## Converter range reduction from concentration of column sums

### Premises and conventions

A column of an SRAM array used for computing has $N$ active rows. Row $i$ stores a bit $w_i\in\{0,1\}$ and receives an input bit $x_i\in\{0,1\}$. The column forms the sum

$$S=\sum_{i=1}^{N}y_i,\qquad y_i=w_ix_i\in\{0,1\}.$$

The following premises are used.

1. The stored bits are fixed, and the inputs $x_i$ are independent random bits. The products $y_i$ are then independent, with means $p_i=w_i\,P(x_i=1)$, which may differ from row to row.
2. Each product equal to 1 shifts the column signal by the same step $\Delta$, and the signal carries no noise. One count is one step $\Delta$, and the converter resolves single counts.
3. The mean $\mu=\sum_i p_i$ is known, and the converter window is centred on it.

The converter has one code for each integer $k$ with $|k-\mu|\le t$. A sum inside this window is converted without error. A sum outside it is replaced by the nearest end code, and this event, $|S-\mu|>t$, is called clipping. The half-width $t$ and the range $2t$ are measured in counts.

The aim is to find a range that keeps the clipping probability at or below a chosen $\varepsilon$, with $0<\varepsilon<1$, whatever the values of the $p_i$.

### Step 1: one product

For a single product with mean $p$ and a real parameter $s>0$, the average over its two values is

$$E\!\left[e^{s(y-p)}\right]=e^{-sp}\left(1-p+pe^{s}\right)=e^{L(s)},\qquad L(s)=\ln\!\left(1-p+pe^{s}\right)-ps .$$

Define

$$q(s)=\frac{pe^{s}}{1-p+pe^{s}},$$

which lies between 0 and 1. Differentiation gives

$$L'(s)=q(s)-p,\qquad L''(s)=q(s)\,[1-q(s)] .$$

Since $q(1-q)=\tfrac14-(q-\tfrac12)^2$, the second derivative is at most $\tfrac14$. Moreover $L(0)=0$, and $q(0)=p$ gives $L'(0)=0$. Taylor's theorem with integral remainder therefore yields

$$L(s)=\int_0^s (s-v)\,L''(v)\,dv\;\le\;\frac14\int_0^s(s-v)\,dv=\frac{s^2}{8}.$$

This bound no longer contains $p$.

### Step 2: the sum

For $s>0$, the event $S-\mu\ge t$ is the same as $e^{s(S-\mu)}\ge e^{st}$. Markov's inequality for a non-negative variable gives

$$P(S-\mu\ge t)\le e^{-st}\,E\!\left[e^{s(S-\mu)}\right].$$

Because the products are independent, the expectation factorises into $N$ terms, each at most $e^{s^2/8}$:

$$P(S-\mu\ge t)\le \exp\!\left(-st+\frac{Ns^2}{8}\right).$$

The exponent is a convex parabola in $s$. Its derivative $-t+Ns/4$ vanishes at $s=4t/N$, where the exponent equals

$$-\frac{4t^2}{N}+\frac{2t^2}{N}=-\frac{2t^2}{N}.$$

Hence $P(S-\mu\ge t)\le e^{-2t^2/N}$.

For the lower tail, apply the same result to the variables $1-y_i$. They are also independent and binary, with sum $N-S$ and mean $N-\mu$. An upward deviation of $N-S$ by $t$ is a downward deviation of $S$ by $t$, so $P(S-\mu\le -t)\le e^{-2t^2/N}$. Adding the two tails gives Hoeffding's inequality for this column:

$$P(|S-\mu|>t)\le P(|S-\mu|\ge t)\le 2e^{-2t^2/N}.$$

### Step 3: range and resolution

Clipping stays at or below $\varepsilon$ if the right-hand side equals $\varepsilon$. Taking the logarithm of $2e^{-2t^2/N}=\varepsilon$ gives

$$t=\sqrt{\frac{N}{2}\ln\frac{2}{\varepsilon}},\qquad \boxed{\,R=2t=\sqrt{2N\ln\frac{2}{\varepsilon}}\,}.$$

This range is sufficient for every set of means $p_i$. It is narrower than the full span of $N$ counts when $R<N$, that is, when $N>2\ln(2/\varepsilon)$.

If the window contains $m$ integers, its largest and smallest differ by $m-1\le R$. At most $M=\lfloor R\rfloor+1$ codes are therefore needed, and a binary converter with

$$B=\left\lceil\log_2\!\left(\lfloor R\rfloor+1\right)\right\rceil$$

bits suffices. A converter that covers every possible sum from 0 to $N$ has $N+1$ codes and needs $B_{\rm full}=\lceil\log_2(N+1)\rceil$ bits. Before rounding to whole codes and bits,

$$\log_2R=\tfrac12\log_2N+\tfrac12\log_2\!\left(2\ln\frac2\varepsilon\right).$$

At fixed $\varepsilon$ the resolution thus grows as $\tfrac12\log_2N$, whereas that of the full-span converter grows as $\log_2N$.

The saving is in codes, not in step size. If the full span of $N$ counts occupies a fixed voltage $V$, the step is $\Delta=V/N$ with or without clipping, while the window occupies $R\Delta=V\sqrt{2\ln(2/\varepsilon)/N}$.

### Step 4: the square-root law is also necessary

The bound shows that a range proportional to $\sqrt N$ is enough. To see that a slower growth would fail, let all products have the same mean $p$, with $0<p<1$ held fixed as $N$ grows. The variance of $S$ is $Np(1-p)$, and the de Moivre–Laplace theorem gives, for fixed $a>0$,

$$\lim_{N\to\infty}P\!\left(|S-Np|>a\sqrt N\right)=\operatorname{erfc}\!\left(\frac{a}{\sqrt{2p(1-p)}}\right).$$

Let $a_\varepsilon$ be the value of $a$ at which the right-hand side equals $\varepsilon$. The complementary error function decreases, so a half-width $a\sqrt N$ with $a<a_\varepsilon$ clips more often than $\varepsilon$ for all sufficiently large $N$, and one with $a>a_\varepsilon$ clips less often. The smallest permitted half-width divided by $\sqrt N$ therefore tends to $a_\varepsilon$. At equal clipping rate, the required range itself grows as $\sqrt N$ in this case.

Independence is essential to the result. If all $y_i$ were copies of one bit with mean $\tfrac12$, $S$ would be either 0 or $N$. Both values lie $N/2$ from the mean, so every window with $t<N/2$ would clip every sum.

### Illustration: columns of 64 and 4096 rows

Take a model pair of columns with 64 and 4096 rows and the same assumed clipping limit $\varepsilon$ = 10⁻⁶. The condition $N>2\ln(2/\varepsilon)$ requires more than 29.0 rows, which both columns satisfy. The formulas of Step 3 give:

| Quantity | Shorter column | Longer column |
|---|---:|---:|
| Rows $N$ | 64 | 4096 |
| Half-width $t$ (counts) | 21.5 | 172 |
| Range $R$ (counts) | 43.1 | 345 |
| Range as a share of the full span, $R/N$ (%) | 67.3 | 8.42 |
| Sufficient number of codes $M$ | 44 | 345 |
| Bits with clipping, $B$ | 6 | 9 |
| Codes for the full span, $N+1$ | 65 | 4097 |
| Bits for the full span, $B_{\rm full}$ | 7 | 13 |

The row number rises by a factor of 64, and the range rises by its square root, 8. The clipped converter needs 3 more bits, the full-span converter 6 more. Clipping saves 1 bit in the shorter column and 4 bits in the longer one.

Step 3 is illustrated by plotting the range $R$ and the full span $N$ against the number of rows, with the clipping limit held at $\varepsilon$ = 10⁻⁶. On the logarithmic axes $R$ rises with half the slope of the full span. The two lines meet at $N$ = 29.0, and beyond this point the clipped range is the narrower one by a growing factor.

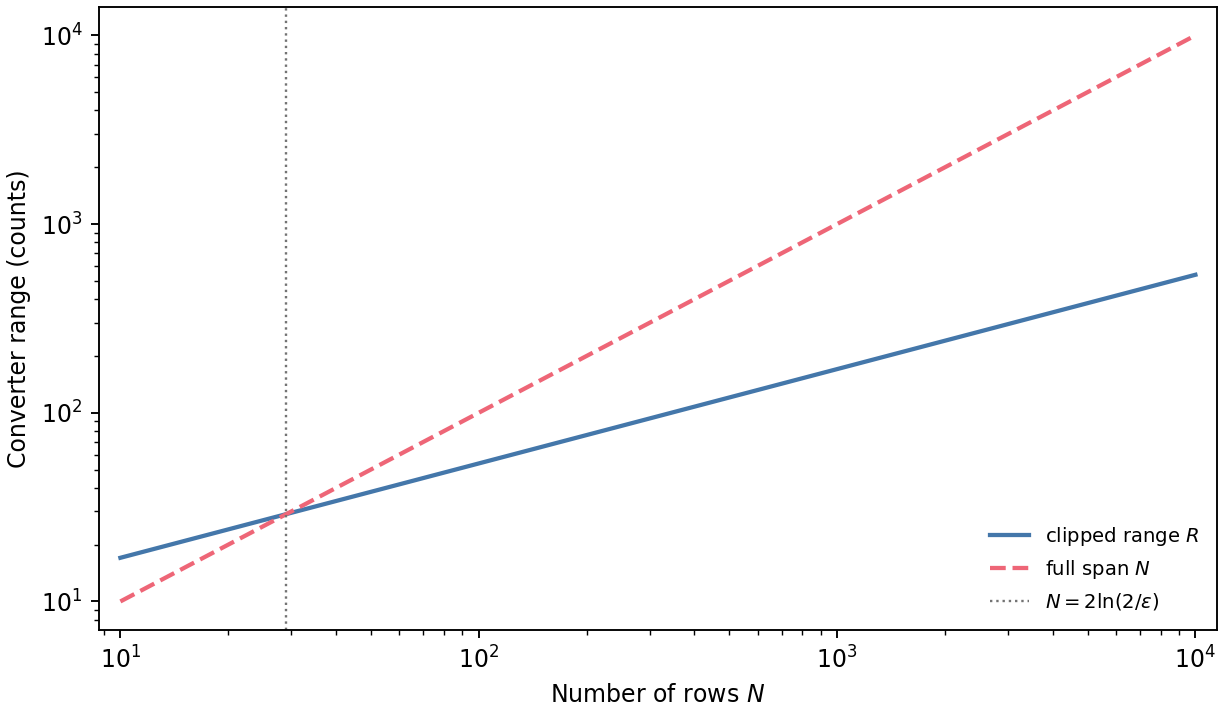

The two columns share the same upper limit on clipping; their actual rates depend on the $p_i$. For an assumed common mean $p$ = 0.5, the shorter column clips when $S$ is at least 54 or lies equally far below the mean. By the symmetry of the binomial distribution at this $p$, its clipping probability is twice the upper tail, or 2.00 × 10⁻⁸, which is below $\varepsilon$.

For the same $p$, the limit in Step 4 gives $a_\varepsilon$ = 2.45, while the bound uses $t/\sqrt N$ = 2.69. The bound thus sets a half-width 1.10 times the large-$N$ requirement, a factor that does not depend on $N$ and so leaves the growth of resolution at $\tfrac12\log_2N$.